# Match three velocity formulas to their error curves

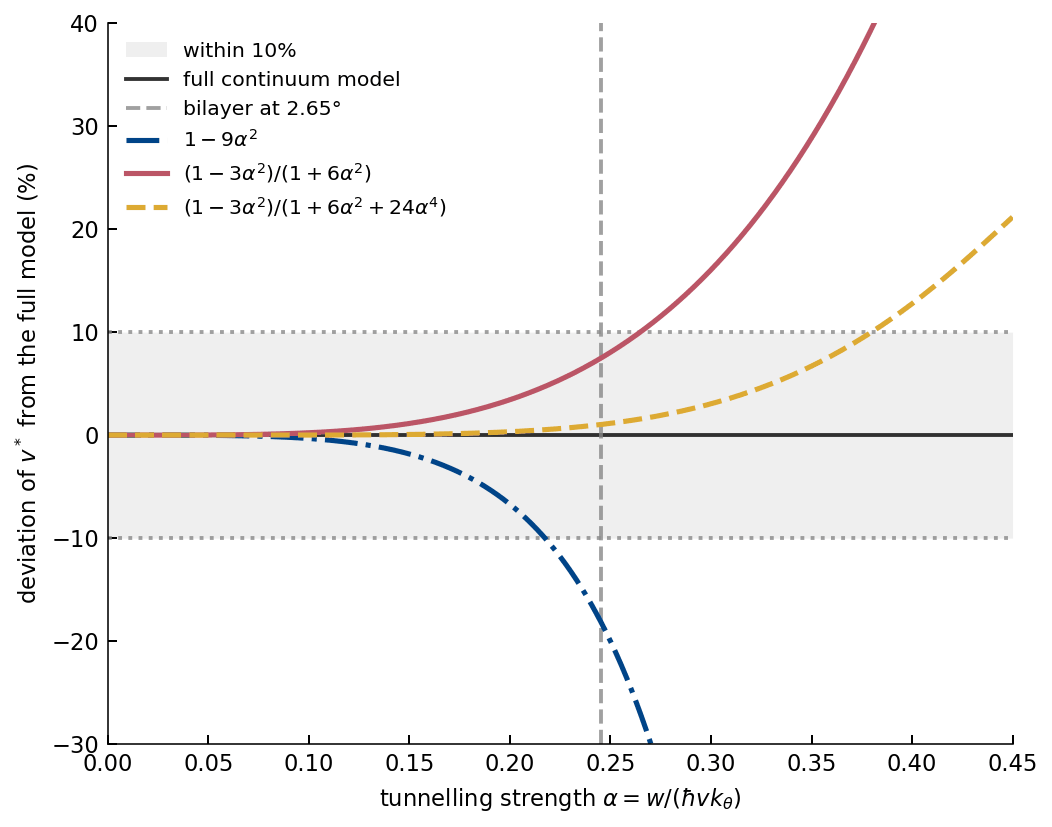

Cover the legend. The coloured curves test three approximations to $v^*/v$, the Dirac velocity of twisted bilayer graphene relative to that of a single layer:

- **P:** $1-9\alpha^2$
- **Q:** $\dfrac{1-3\alpha^2}{1+6\alpha^2}$
- **R:** $\dfrac{1-3\alpha^2}{1+6\alpha^2+24\alpha^4}$

Here $\alpha$ is the interlayer tunnelling energy $w$ divided by $\hbar v k_\theta$, the Dirac energy at the momentum mismatch $k_\theta$ of the layers. The zero line is the converged continuum model with equal AA and AB tunnelling, which at small $\alpha$ gives

$$\frac{v^*}{v}=1-9\alpha^2+30\alpha^4+O(\alpha^6).$$

**Task.** Assign P, Q and R to the curves by their shapes. Then decide which formulas you would accept for the bilayer at the vertical dashed line, if 10% is good enough.

## Line of reasoning

**Start with the signs.** All three formulas agree through $\alpha^2$, so the fourth-order terms separate them. P has none and misses the model by $-30\alpha^4$. It must be the curve that bends downwards.

Expanding Q gives $1-9\alpha^2+54\alpha^4$, an excess of $24\alpha^4$. Q therefore rises from the start.

**Then use the flatness.** R reproduces the coefficient 30, so its error begins only at $\alpha^6$. Of the two rising curves, it is the one that hugs zero longer. Hence P is blue, Q is red and R is yellow.

**Now compare distances at the dashed line.** The leading errors of P and Q have similar sizes, 30 against 24. Yet at the dashed line blue lies more than twice as far from zero as red. Higher powers already matter here: for Q, the leading term alone predicts an error of

$$\frac{24(0.245)^4}{0.561}\approx15\%,$$

where 0.561 is the model's velocity ratio. Compare that with the height of the red curve: the later terms cancel about half of it.

Blue has no such rescue. P vanishes at $\alpha=1/3$, where the model's velocity is still finite, so its deviation must reach $-100\%$ there, far below the frame.

**Read the range from the grey band.** Blue has left it before the dashed line, so P fails the test; Q and R pass. Red leaves at $\alpha\approx0.265$. With $w$ and $v$ held fixed, $\alpha$ varies as $1/\theta$ at these small angles, and the marked bilayer sets the scale:

$$\theta\approx\frac{2.65^\circ\times0.245}{0.265}\approx2.45^\circ.$$

**Answer:** Q is good to 10% for $0\le\alpha\lesssim0.265$, or twists down to about $2.45^\circ$ with these rough typical graphene parameters. This is accuracy relative to the continuum model, which leaves out lattice relaxation and electron–electron interaction. For a smaller twist, find where yellow leaves the band and repeat the conversion: that is the range bought by the single extra term $24\alpha^4$.